# The fluctuation propagator of a dirty superconductor from the Cooper ladder

Above the transition temperature the pair field of a superconductor has zero mean and nonzero variance. I want the propagator $L(q,\Omega_k)$ that fixes this variance in a disordered metal, and from it the length and the time over which a pair fluctuation decays.

## 1. Premises and conventions

The vectors $\mathbf p$ and $\mathbf q$ are wave vectors. I write Matsubara frequencies as energies, $E_n=(2n+1)\pi k_BT$ for electrons and $\Omega_k=2\pi k\,k_BT$ for pairs, with integers $n$ and $k$. The density of states $\nu$ at the Fermi level is counted per unit volume and **per spin**. The symbol $\psi$ is the digamma function.

**P1. Electrons.** The band is three-dimensional and isotropic, with energy $\eta_{\mathbf p}$ measured from the Fermi level, Fermi energy $E_F$, Fermi wave number $k_F$ and Fermi velocity $v_F$. All other energies are small compared with $E_F$, and $q\ll k_F$. I therefore replace $\int d^3p/(2\pi)^3$ by $\nu\int d\eta$ over the whole real axis times an average over directions, and put $\eta_{\mathbf p+\mathbf q}=\eta_{\mathbf p}+\hbar v_Fq\mu$, where $\mu$ is the cosine of the angle between the two vectors. There is no magnetic field.

**P2. Disorder.** The potential $U$ is static, spin independent and Gaussian, with zero mean and

$$\overline{U(\mathbf r)U(\mathbf r')}=W\delta(\mathbf r-\mathbf r'),\qquad W=\frac{\hbar}{2\pi\nu\tau}.$$

This defines the scattering time $\tau$, the mean free path $\ell=v_F\tau$ and the diffusion constant $D=v_F^2\tau/3$. I take $k_F\ell\gg1$, keep the diagrams in which impurity lines do not cross, and average each pair bubble separately.

**P3. Interaction.** The electrons attract through $H_{\rm int}=-g\int d^3r\,B^\dagger B$, with $g>0$ and the singlet pair operator $B=c_\downarrow(\mathbf r)c_\uparrow(\mathbf r)$. The attraction acts on a pair with frequencies $E$ and $E'$ when the smaller of $|E|$ and $|E'|$ lies below a cutoff $E_c$. The coupling is weak, so that $k_BT$, $|\Omega_k|$ and $\hbar Dq^2$ are all small compared with $E_c$.

**P4. Gaussian fluctuations.** The metal is in its normal state, and I keep the action to second order in the pair field.

**P5. Dirty limit.** The ratios $k_BT\tau/\hbar$, $|\Omega_k|\tau/\hbar$ and $q\ell$ tend to zero at fixed $\hbar Dq^2/k_BT$. I carry a finite $\tau$ as far as I can and say where this limit is taken.

## 2. The Cooper ladder

Let $\sigma$ be imaginary time, running from $0$ to $1/k_BT$, and let configurations have the weight $e^{-S}$. Completing the square in a Gaussian integral over a complex field $\Delta$ gives the Hubbard–Stratonovich identity

$$\exp\Big[g\int\bar BB\Big]\propto\int\mathcal D\Delta\,\exp\Big[-\int\Big(\frac{|\Delta|^2}{g}-\bar\Delta B-\bar B\Delta\Big)\Big],$$

where the integrals in the exponents run over $\mathbf r$ and $\sigma$. In a volume $V$ I expand $\Delta=V^{-1/2}\sum_{\mathbf q,k}\Delta_{\mathbf qk}e^{i\mathbf q\cdot\mathbf r-i\Omega_k\sigma}$ and average over the noninteracting electrons. The first cumulant vanishes because $\langle B\rangle=0$. In the second, particle number conservation leaves the cross term $\langle B\bar B\rangle$, whose disorder-averaged Fourier transform I call $\Pi$. By P4 the action is

$$S_2=\frac1{k_BT}\sum_{\mathbf q,k}\Big[\frac1g-\Pi(q,\Omega_k)\Big]|\Delta_{\mathbf qk}|^2 .$$

I define the propagator by

$$L^{-1}=-\frac1g+\Pi,\qquad\text{so that}\qquad\langle|\Delta_{\mathbf qk}|^2\rangle=-k_BT\,L(q,\Omega_k).\tag{1}$$

With this sign a stable mode has $L<0$. Expanding in $g$ gives $L=-g-g^2\Pi-g^3\Pi^2-\dots$, which is the Cooper ladder: the bare attraction $-g$ repeated any number of times, with a freely propagating pair between successive interactions.

By Wick's theorem $\langle B\bar B\rangle$ is the product of one Green function $G_U$ for each spin, both in the same potential $U$. Their frequencies add up to $\Omega_k$, so

$$\Pi(q,\Omega_k)=k_BT\sum_nK(q;\,E_n+\Omega_k,\,-E_n),\tag{2}$$

$$K(q;E,E')=\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}\;\overline{G_U(\mathbf r,0;E)\,G_U(\mathbf r,0;E')}.$$

The task is now to find $K$ and to do the sum.

## 3. The averaged Green function

Impurity lines that begin and end on the same electron line give a self-energy $\Sigma$. I write the averaged Green function as $G^{-1}=iE-\eta_{\mathbf p}-\Sigma=i\tilde E-\eta_{\mathbf p}$, and suppose that $\tilde E$ has the sign of $E$. The non-crossing diagrams of P2 sum to the self-consistent Born equation,

$$\Sigma=W\nu\int\frac{d\eta}{i\tilde E-\eta}=-i\pi\nu W\,\mathrm{sgn}\,E=-\frac{i\hbar}{2\tau}\,\mathrm{sgn}\,E .$$

The real part of the integrand is odd in $\eta$ and drops out between symmetric limits. The imaginary part is a Lorentzian whose area does not depend on its width. Hence

$$G(\mathbf p,E)=\frac1{i\tilde E-\eta_{\mathbf p}},\qquad\tilde E=E+\frac{\hbar}{2\tau}\,\mathrm{sgn}\,E,\tag{3}$$

and the supposition about the sign is confirmed.

## 4. A pair between two shared scatterings

The building block of $K$ is the product of two averaged Green functions with no impurity line joining them:

$$P=\int\frac{d^3p}{(2\pi)^3}\,G(\mathbf p+\mathbf q,E)\,G(-\mathbf p,E')=\frac\nu2\int_{-1}^{1}d\mu\int\frac{d\eta}{(\eta+\hbar v_Fq\mu-i\tilde E)(\eta-i\tilde E')}.$$

Here I used $\eta_{-\mathbf p}=\eta_{\mathbf p}$. The integrand falls as $\eta^{-2}$, so I may close the contour in either half plane. If $E$ and $E'$ have the same sign, both poles lie on one side of the real axis and $P=0$.

For $E>0>E'$ I close above and pick up the pole at $\eta=i\tilde E-\hbar v_Fq\mu$. The $\eta$ integral equals $2\pi/(A+i\hbar v_Fq\mu)$, where

$$A=w+\frac\hbar\tau,\qquad w=|E-E'| .$$

For $E<0<E'$ the result is the complex conjugate. The imaginary part is odd in $\mu$, so both cases have the same angular average:

$$P=\pi\nu\int_{-1}^1\frac{A\,d\mu}{A^2+(\hbar v_Fq\mu)^2}=\frac{2\pi\nu}{A}\,\frac{\arctan y}{y},\qquad y=\frac{\hbar v_Fq}{A}=\frac{q\ell}{1+w\tau/\hbar}.\tag{4}$$

## 5. The impurity ladder

Next come the impurity lines that join the two electrons. Each carries the factor $W$ and transfers no energy, since the potential is static. It conserves the total wave vector $\mathbf q$, and it does not depend on the wave vector transferred. The integrals between successive lines therefore factorise, and the non-crossing diagrams form a geometric series:

$$K=P+PWP+PWPWP+\dots=\frac1{P^{-1}-W}.$$

The series converges, because $\arctan y\le y$ gives $WP\le(\hbar/\tau)/A<1$. In the dirty limit $WP$ tends to 1, so I need all its terms. Inserting (4) and $W=\hbar/(2\pi\nu\tau)$, I find for $EE'<0$

$$K=\frac{2\pi\nu}{w+\Gamma},\qquad\Gamma=A\Big(\frac y{\arctan y}-1\Big),\tag{5}$$

while $K=0$ for $EE'>0$. The term $\hbar/\tau$ that the self-energies put into $A$ has been cancelled by the lines joining the two electrons. At $q=0$ I have $\Gamma=0$ and $K=2\pi\nu/w$ for any $\tau$.

I need two properties of $\Gamma$. The first is its expansion. From $y/\arctan y=1+y^2/3+O(y^4)$ and the definition of $D$,

$$\Gamma=\frac{\hbar Dq^2}{1+w\tau/\hbar}\,\big[1+O(y^2)\big].\tag{6}$$

The second is a bound. The function $\arctan y-3y/(3+y^2)$ vanishes at $y=0$ and has the nonnegative derivative $4y^4/[(1+y^2)(3+y^2)^2]$. Thus $1\le y/\arctan y\le1+y^2/3$ for $y\geq0$, and

$$0\le\Gamma\le\hbar Dq^2\quad\text{for every }w>0.\tag{7}$$

Under P5 both $w\tau/\hbar$ and $y$ tend to zero at fixed $w/k_BT$, and (5) becomes the diffusion pole of the pair, the Cooperon:

$$K\to\frac{2\pi\nu}{w+\hbar Dq^2}.\tag{8}$$

## 6. The frequency sum and the transition temperature

In (2) the two frequencies are $E=E_n+\Omega_k$ and $E'=-E_n$. Take $\Omega_k\ge0$ first. They have opposite signs on two branches. On the first, $E_n>0$ and $w=2E_n+\Omega_k$. On the second, $E_n<-\Omega_k$; writing $E_n=-\Omega_k-E_m$ with $m\ge0$ gives $w=2E_m+\Omega_k$. The two branches contribute equally, and the frequencies between them contribute nothing. Reversing the signs of all frequencies leaves $w$ unchanged, so the result depends on $\Omega_k$ through $|\Omega_k|$:

$$\Pi(q,\Omega_k)=4\pi\nu k_BT\sum_{n=0}^{N-1}\frac1{2E_n+|\Omega_k|+\Gamma_n}.\tag{9}$$

Here $\Gamma_n$ is $\Gamma$ at $w=2E_n+|\Omega_k|$. By P3 the sum stops at $E_n<E_c$, so $N$ is the integer nearest to $E_c/(2\pi k_BT)$.

Since $\Gamma_n\ge0$, every term is largest at $q=0$, $\Omega_k=0$. The uniform static mode is therefore the first to lose stability on cooling. For this mode

$$\Pi(0,0)=\nu\sum_{n=0}^{N-1}\frac1{n+\frac12}=\nu\big[\psi(N+\tfrac12)-\psi(\tfrac12)\big]\to\nu\ln\frac{2e^\gamma E_c}{\pi k_BT}.$$

In the last step I used $N\gg1$, $\psi(N+\frac12)\to\ln N$ and $\psi(\frac12)=-\gamma-2\ln2$, with Euler's constant $\gamma$. I define $T_c$ as the temperature at which $L^{-1}(0,0)=0$, that is, $g\Pi(0,0)=1$. This gives

$$k_BT_c=\frac{2e^\gamma}{\pi}E_c\,e^{-1/(g\nu)},\qquad\frac1g-\Pi(0,0)=\nu\epsilon,\qquad\epsilon\equiv\ln\frac T{T_c}.\tag{10}$$

The scattering time is absent from $T_c$, which is Anderson's theorem for this model. For $T>T_c$ I have $0<g\Pi(q,\Omega_k)\le g\Pi(0,0)<1$, so the Cooper ladder converges for every mode.

## 7. The propagator

I split (1) as $-L^{-1}=[1/g-\Pi(0,0)]+[\Pi(0,0)-\Pi(q,\Omega_k)]$. The first bracket is given by (10) and the second by (9):

$$-\frac{L^{-1}}\nu=\epsilon+4\pi k_BT\sum_{n=0}^\infty\Big[\frac1{2E_n}-\frac1{2E_n+|\Omega_k|+\Gamma_n}\Big].\tag{11}$$

I have extended the sum to infinity. This is allowed because, by (7), the $n$th bracket lies between zero and $(|\Omega_k|+\hbar Dq^2)/(4E_n^2)$. The terms added by the extension then sum to at most a quantity of order $(|\Omega_k|+\hbar Dq^2)/E_c$, which vanishes in the weak-coupling limit P3. The coupling and the cutoff now enter through $T_c$ alone.

The same bound is summable and independent of $\tau$. By the dominated convergence theorem I may take the dirty limit P5 term by term, replacing $\Gamma_n$ by $\hbar Dq^2$. No ordering of $E_c$ and $\hbar/\tau$ is needed for this. With $2E_n=4\pi k_BT(n+\frac12)$ the sum becomes the series for a difference of digamma functions,

$$\Phi(x)=\sum_{n=0}^\infty\Big[\frac1{n+\frac12}-\frac1{n+\frac12+x}\Big]=\psi(\tfrac12+x)-\psi(\tfrac12),\qquad x=\frac{|\Omega_k|+\hbar Dq^2}{4\pi k_BT}.$$

The result, under P1 to P5 and for $T>T_c$, is

$$\boxed{L^{-1}(q,\Omega_k)=-\nu\Big[\ln\frac T{T_c}+\psi\Big(\frac12+\frac{|\Omega_k|+\hbar Dq^2}{4\pi k_BT}\Big)-\psi\Big(\frac12\Big)\Big]}\tag{12}$$

I have not assumed that $\epsilon$ or $x$ is small. For $|x|<\frac12$ I can expand each term of $\Phi$ in powers of $x$. The sums $\sum_{n\ge0}(n+\frac12)^{-2}=\pi^2/2$ and $\sum_{n\ge0}(n+\frac12)^{-3}=7\zeta(3)$ give

$$\Phi(x)=\frac{\pi^2}2x-7\zeta(3)\,x^2+O(x^3).\tag{13}$$

Each term of $\Phi$ equals $x/[(n+\frac12)(n+\frac12+x)]$, so $\Phi(x)\le\pi^2x/2$ for all $x\ge0$.

## 8. The coherence length

Set $\Omega_k=0$ and take $\hbar Dq^2\ll k_BT$. The linear term of (13) is $\pi\hbar Dq^2/(8k_BT)$. For $\epsilon\ll1$ I replace $T=T_ce^\epsilon$ by $T_c$ in this term, which changes it at the higher order $\epsilon q^2$. Then

$$L^{-1}(q,0)=-\nu\,(\epsilon+\xi_0^2q^2),\qquad\boxed{\xi_0^2=\frac{\pi\hbar D}{8k_BT_c}}\tag{14}$$

By (1) the static correlation function of $\Delta$ is proportional to the Fourier transform of $1/(\epsilon+\xi_0^2q^2)$. In three dimensions this is $e^{-r/\xi}/(4\pi\xi_0^2r)$, so the correlation length is $\xi=\xi_0/\sqrt\epsilon$.

Equation (11) also gives the coefficient of $q^2$ at finite $\tau$. Using (6), with $j=2n+1$ and $s=2\pi k_BT\tau/\hbar$, I find that coefficient to be

$$\frac{\hbar D}{\pi k_BT}\sum_{j\ \rm odd}\frac1{j^2(1+sj)}=\frac{\pi\hbar D}{8k_BT}\,\rho(s).$$

The summand splits into $1/j^2-s\,[1/j-1/(j+1/s)]$. Over positive odd $j$ the first part sums to $\pi^2/8$ and the square bracket to $\frac12\Phi(1/2s)$, so

$$\rho(s)=1-\frac{4s}{\pi^2}\,\Phi\Big(\frac1{2s}\Big).\tag{15}$$

Since $\Phi$ grows logarithmically, $\rho\to1$ as $s\to0$, and (14) is recovered.

## 9. The relaxation time

A nonzero Matsubara frequency has $x\ge\frac12$, outside the range of (13). I therefore continue (12) to real frequency first and expand afterwards. For time dependence $e^{-i\omega t}$, the retarded propagator follows from the positive $\Omega_k$ by $i\Omega_k\to\hbar\omega+i0$:

$$L_R^{-1}(q,\omega)=-\nu\Big[\epsilon+\Phi\Big(\frac{\hbar Dq^2-i\hbar\omega}{4\pi k_BT}\Big)\Big].\tag{16}$$

For $\mathrm{Im}\,\omega>0$ the argument of $\Phi$ has a positive real part. There (16) is analytic and grows logarithmically, so by Carlson's theorem it is the unique continuation with such growth.

A free fluctuation evolves with the frequencies at which $L_R^{-1}=0$, that is, $\Phi(x)=-\epsilon$. The series for $\Phi$ gives $\mathrm{Im}\,\Phi=\mathrm{Im}\,x\,\sum_n|n+\frac12+x|^{-2}$, so every root has real $x$. On the interval $x>-\frac12$ the function $\Phi$ rises monotonically from $-\infty$ and passes through zero at $x=0$. For $\epsilon>0$ this interval thus contains one root, $x=-x_*$ with $0<x_*<\frac12$. All other roots lie below $-\frac12$ and decay faster. The slowest pole is

$$\omega=-i\Big(\frac1{\tau_*}+Dq^2\Big),\qquad\frac1{\tau_*}=\frac{4\pi k_BT}\hbar\,x_*,\qquad\Phi(-x_*)=-\epsilon.\tag{17}$$

It lies on the negative imaginary axis, so the fluctuation decays without oscillating.

Inverting (13) gives $x_*=(2\epsilon/\pi^2)[1-28\zeta(3)\epsilon/\pi^4+O(\epsilon^2)]$. With $T=T_ce^\epsilon$ this becomes

$$\frac1{\tau_*}=\frac1{\tau_{GL}}\Big[1+\Big(1-\frac{28\zeta(3)}{\pi^4}\Big)\epsilon+O(\epsilon^2)\Big],\qquad\boxed{\tau_{GL}=\frac{\pi\hbar}{8k_BT_c\,\epsilon}}\tag{18}$$

To leading order in $\epsilon$, $\hbar Dq^2/k_BT$ and $\hbar\omega/k_BT$, equation (16) now reads

$$L_R^{-1}=-\nu\epsilon\,\big(1+\xi^2q^2-i\omega\tau_{GL}\big).$$

In space and time, $L_R^{-1}\Delta=0$ is the linear time-dependent Ginzburg–Landau equation, $\tau_{GL}\,\partial_t\Delta=-(1-\xi^2\nabla^2)\Delta$. So $\tau_{GL}$ is the decay time of the amplitude of a uniform fluctuation. From (14) and (18), $\xi^2=D\tau_{GL}$: the correlation length is the diffusion length belonging to that time.

## 10. Numerical illustration: a model NbN film

For a film of thickness $d\gg\ell$ I add the premise that no diffusion current crosses its surfaces. The Cooperon (8) is $2\pi\nu$ times the inverse of the operator $w-\hbar D\nabla^2$. With zero normal derivative at $z=0$ and $z=d$, its eigenfunctions are $e^{i\mathbf q_\parallel\cdot\mathbf r}\cos(\pi mz/d)$ with $m=0,1,2,\dots$ They do not depend on $w$, so the whole frequency sum is diagonal in this basis. Equation (12) then holds with $q^2=q_\parallel^2+(\pi m/d)^2$.

I take the given $D$ = 0.5 cm²/s and work at $T$ = 10.5 K. The assumed parameters are $T_c$ = 10 K, $d$ = 5 nm, $\tau$ = 2 fs and a count of $Z$ = 1 conduction electron per formula unit. The numbers below belong to this model film.

**The premises.** The compiled lattice constant of rock-salt NbN is $a$ = 4.391 Å (listed by Wright 2023). With four formula units per cubic cell, $k_F=(12\pi^2Z/a^3)^{1/3}$ = 11.2 nm⁻¹. The definition of $D$ gives $v_F=\sqrt{3D/\tau}$ = 2.74 × 10⁵ m/s and $\ell$ = 0.548 nm. The parameters that I treated as small are then $1/(k_F\ell)$ = 0.16, $\ell/d$ = 0.11 and $s$ = 0.017. By (15), the coefficient of $q^2$ at this finite $\tau$ is $\rho$ = 0.963 times its dirty-limit value.

**Length and time.** The reduced temperature is $\epsilon$ = 0.0488. Equation (14) gives $\xi_0$ = 3.87 nm and $\xi$ = 17.5 nm, which exceeds the thickness. Equation (18) gives $\tau_{GL}$ = 6.15 ps. Solving (17) numerically gives $\tau_*$ = 5.95 ps, shorter than $\tau_{GL}$, in agreement with the positive coefficient of $\epsilon$ in (18).

**The static propagator.** The table lists $-L^{-1}(q,0)/\nu$ from the ladder sum at finite $\tau$, from its dirty limit and from the Ginzburg–Landau form. The last row has $q=\pi/d$.

| $q$ (nm⁻¹) | Finite $\tau$, (11) | Dirty limit, (12) | Ginzburg–Landau, (14) |
|---|---|---|---|
| 0.05 | 0.0827 | 0.0841 | 0.0863 |
| 0.2 | 0.509 | 0.528 | 0.649 |
| 0.628 | 2.05 | 2.17 | 5.97 |

In each row the values increase from left to right. The first inequality follows from $\Gamma\le\hbar Dq^2$, and the second from $\Phi(x)\le\pi^2x/2$ together with $T>T_c$.

The two steps from the ladder sum (11) to its dirty limit (12) and on to the Ginzburg–Landau form (14) are compared in the figure, which shows $-L^{-1}(q,0)/\nu$ against $q$ for the model film at $T$ = 10.5 K and $\tau$ = 2 fs. All three curves tend to $\epsilon$ at small $q$ and stay close together up to $q=1/\xi$, but well beyond it the Ginzburg–Landau form keeps rising as $q^2$ while the dirty limit grows only logarithmically. At $q=\pi/d$ the Ginzburg–Landau value is 2.7 times the dirty-limit one, which itself exceeds the finite-$\tau$ sum by only 6%.

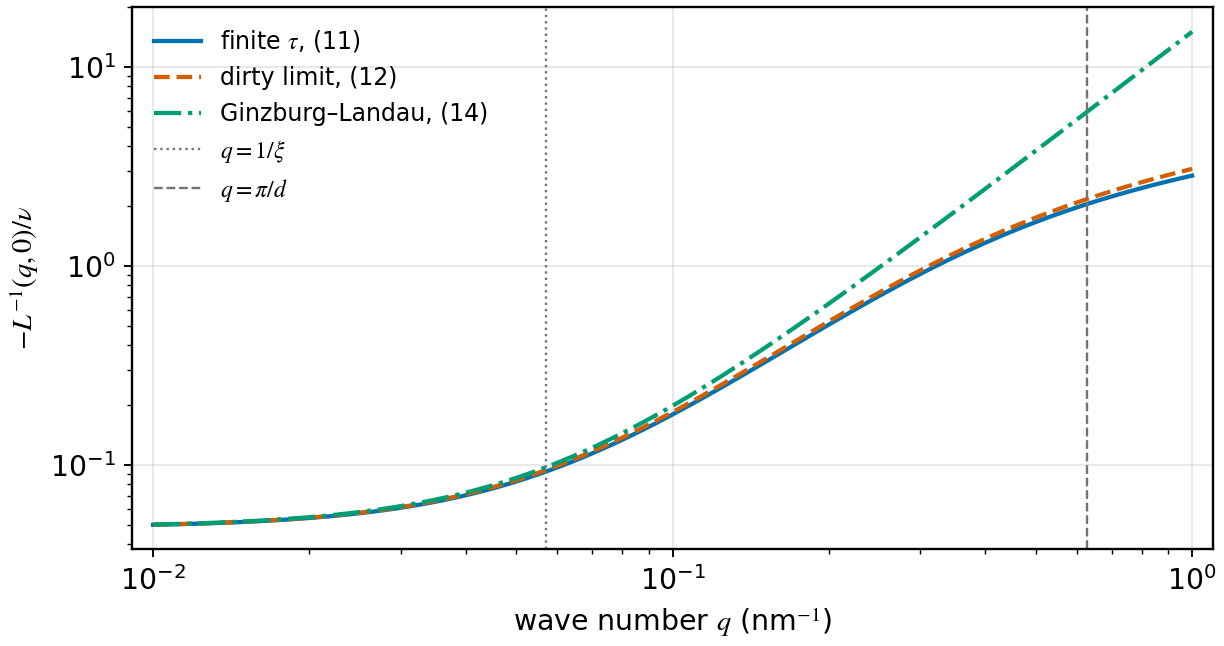

**The weights of the modes.** By (1) the variance of a mode is inversely proportional to $-L^{-1}/\nu$, which equals $\epsilon$ for the uniform static mode. For the uniform mode at the first Matsubara frequency, $x=\frac12$ and (12) gives $\epsilon+2\ln2$ = 1.44. Its variance is 0.034 times that of the uniform static mode. For the first static mode across the thickness, $m=1$ and $q_\parallel=0$, the same ratio is 0.022. Since $\Phi$ increases with $x$, every mode with $k\ne0$ or $m\ne0$ has less than a tenth of the variance of the uniform static mode. The strongest fluctuations of this model film are thus those with $k=0$ that are uniform across its thickness. To leading order in $\epsilon$ they are correlated over 17.5 nm in the plane, and their longest relaxation time is 6.15 ps.